# Margin comments on the shot-noise-matched ramp: the smooth code count

**The line under comment.** A pixel signal of mean $S$ electrons carries Poisson shot noise of variance $S$ and independent read noise of variance $r^2$. Its total noise is $\sigma(S)=\sqrt{r^2+S}$, with $S$, $r$ and $\sigma$ all counted in electrons. If the local conversion step is $c\,\sigma(S)$, a full well $F$ needs

$$N_0=\int_0^F\frac{dS}{c\sqrt{r^2+S}}=\frac{2}{c}\left[\sqrt{r^2+F}-r\right]$$

codes, and the matching ramp is quadratic in time.

**Comment 1: where the assumption enters.** The integrand $1/(c\sigma)$ is a density of codes per electron. Integrating it treats the code number $n$ as continuous, so that the step is a derivative:

$$\frac{dS}{dn}=c\,\sigma(S).$$

A converter has thresholds $S_0=0,S_1,S_2,\dots$, and its step is the difference $S_{n+1}-S_n$. The noise changes between the two edges of a code, and the smooth rule does not say which value the step must match. The assumption examined here is that this change may be ignored.

**Comment 2: why the ramp is quadratic.** Since $\sigma^2=r^2+S$, we have $2\sigma\,d\sigma=dS$. The smooth rule becomes $d\sigma/dn=c/2$, and hence $\sigma=r+cn/2$. Squaring and subtracting $r^2$ gives

$$S=c\,r\,n+\frac{c^2n^2}{4}.$$

With one code per clock period $\tau$, $n=t/\tau$, and $S$ is quadratic in $t$.

**Comment 3: what the quadratic ramp does at whole codes.** Write $\sigma_n=\sigma(S_n)$. On the quadratic ramp $\sigma_{n+1}-\sigma_n=c/2$, so

$$S_{n+1}-S_n=\sigma_{n+1}^2-\sigma_n^2=c\,\frac{\sigma_n+\sigma_{n+1}}{2}.$$

The step equals $c$ times the mean of the noise at its two edges. Measured against the lower edge, it is too wide:

$$S_{n+1}-S_n=c\,\sigma_n+\frac{c^2}{4}.$$

The relative excess is $c/(4\sigma_n)$, which is largest at the dark end, where $\sigma_0=r$.

**Comment 4: the rule without the assumption.** Now require that no step exceed $c\,\sigma(S)$ for any $S$ inside its code. Because $\sigma$ rises with $S$, the lower edge sets the limit. The widest permitted steps obey

$$S_{n+1}=g(S_n),\qquad g(S)=S+c\sqrt{r^2+S}.$$

These steps also give the fewest codes. Let $T_n$ be any other permitted thresholds with $T_0=0$. If $T_n\le S_n$, then $T_{n+1}\le g(T_n)\le g(S_n)=S_{n+1}$, because $g$ is increasing. By induction, no permitted set gets ahead of $S_n$. If the last code would pass $F$, it can be ended at $F$, which makes it narrower and keeps it permitted.

**Comment 5: the first correction.** In terms of the noise, the strict rule reads $\sigma_{n+1}^2-\sigma_n^2=c\,\sigma_n$. Define

$$y_n=\frac{\sigma_{n+1}-\sigma_n}{\sigma_{n+1}+\sigma_n}.$$

Dividing the rule by $\sigma_{n+1}+\sigma_n$ gives

$$\frac{2}{c}(\sigma_{n+1}-\sigma_n)=\frac{2\sigma_n}{\sigma_{n+1}+\sigma_n}=1-y_n.$$

The definition of $y_n$ also gives $\sigma_{n+1}/\sigma_n=(1+y_n)/(1-y_n)$, so

$$\frac12\ln\frac{\sigma_{n+1}}{\sigma_n}=\operatorname{artanh}y_n.$$

Add the two relations and sum over the first $N$ codes:

$$\frac{2}{c}(\sigma_N-r)+\frac12\ln\frac{\sigma_N}{r}=N+E_N,\qquad E_N=\sum_{n=0}^{N-1}\left(\operatorname{artanh}y_n-y_n\right).$$

Each term of $E_N$ is positive and begins with $y_n^3/3$. Since $y_n=c\,\sigma_n/(\sigma_{n+1}+\sigma_n)^2<c/(4\sigma_n)$, a term is of order $c^3$ at fixed $r$. The number of codes grows as $1/c$ at fixed $F$, so $E_N$ is of order $c^2$. If $\sigma_N$ reaches $\sigma_F=\sqrt{r^2+F}$, the count is therefore

$$N=N_0+\frac12\ln\frac{\sqrt{r^2+F}}{r}+O(c^2).$$

The logarithm is the first correction. It does not contain $c$: a finer step raises $N_0$ but leaves this addition unchanged.

**Comment 6: the sign depends on the edge.** Suppose the step were instead matched to the noise at its upper edge, $\sigma_{n+1}^2-\sigma_n^2=c\,\sigma_{n+1}$. Then $(2/c)(\sigma_{n+1}-\sigma_n)=1+y_n$, and the logarithm must be subtracted to cancel $y_n$ at first order. The count becomes $N_0-\tfrac12\ln(\sigma_F/r)$ to the same order. The smooth formula lies midway between the two readings, in agreement with the edge average in Comment 3.

**Comment 7: size for an automotive pixel.** Take $F=$ 100000 electrons, $r=$ 3 electrons and $c=$ 0.7.

| Quantity | Value |
|---|---:|
| Smooth count $N_0$ | 894.98 |
| First correction $\tfrac12\ln(\sigma_F/r)$ | 2.33 |
| Corrected count | 897.31 |
| Correction relative to $N_0$, in percent | 0.260 |
| Excess of the first quadratic step over $c\,r$, in percent | 5.83 |
| Excess of a quadratic step starting at $F$ over $c\,\sigma_F$, in percent | 0.0553 |

The local violation is concentrated in the dark, while its effect on the total count is the small percentage in the fourth row.

The first correction stays small while $F$ is well below $r^2$, then grows only logarithmically, and at a given full well it is larger for lower read noise. The curves show $\tfrac12\ln(\sigma_F/r)$ against $F$ for three fixed values of $r$, the middle one being this pixel's 3 electrons; $c$ does not enter.

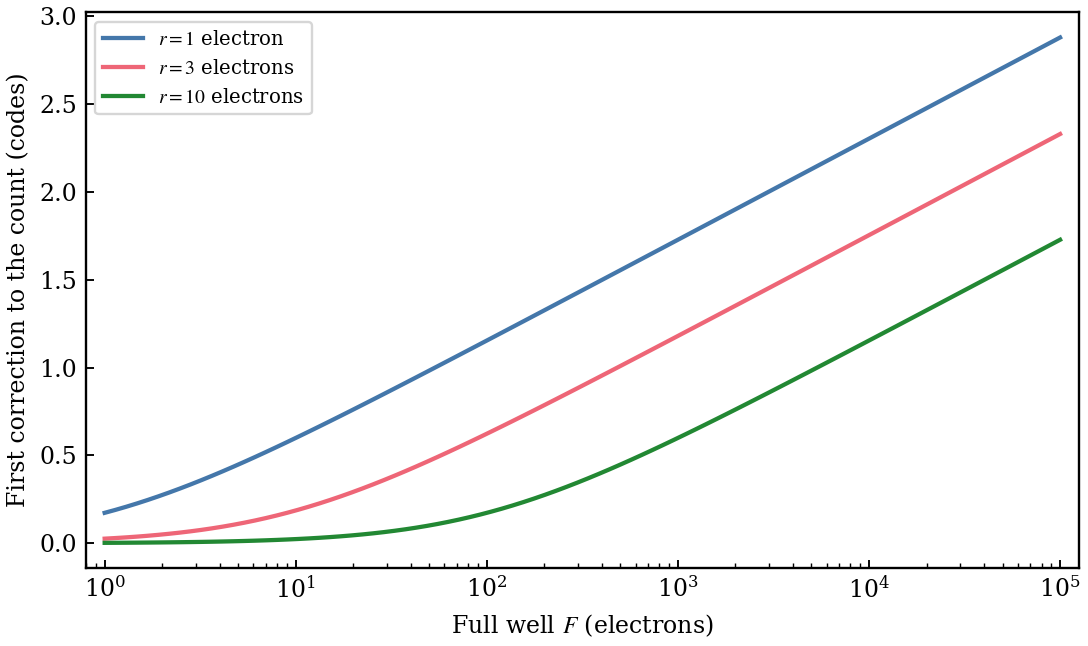

**Comment 8: from a real number to whole codes.** The quadratic ramp reaches $F$ within its code number 895, counting from one. For the strict rule the remainder $E_N$ must be checked before rounding. As $\sigma_n$ rises, $\sigma_{n+1}/\sigma_n=\sqrt{1+c/\sigma_n}$ falls, and so does $y_n$. Every term of $E_N$ is thus at most the first one, and for 897 codes

$$E_N\le N\left(\operatorname{artanh}y_0-y_0\right),$$

which is 0.0430. Adding this bound to 897 still leaves a sum below the corrected count, so 897 codes do not reach $F$. One more code does, because $E_N$ is positive and 898 already exceeds the corrected count. The strict minimum is 898 codes, which is 3 more than the quadratic ramp uses.

**Comment 9: the ramp changes too.** Let $q=r+cn/2$ be the noise on the quadratic ramp at code $n$. Solving the summed relation for $\sigma_n$ to first order in $c$ at fixed $q$ gives

$$\sigma_n\simeq q-\frac{c}{4}\ln\frac{q}{r},\qquad S_n\simeq q^2-r^2-\frac{c}{2}\,q\ln\frac{q}{r}.$$

To this order, the strict ramp is the quadratic one minus a lag of $\tfrac{c}{2}\,q\ln(q/r)$ electrons, which amounts to $\tfrac12\ln(q/r)$ local steps of size $c\,q$. Where the quadratic ramp arrives at $F$, this first-order lag is 516 electrons. Divided by the local step $c\,\sigma_F$ of 221 electrons, it gives $\tfrac12\ln(\sigma_F/r)$, the same 2.33 codes as before.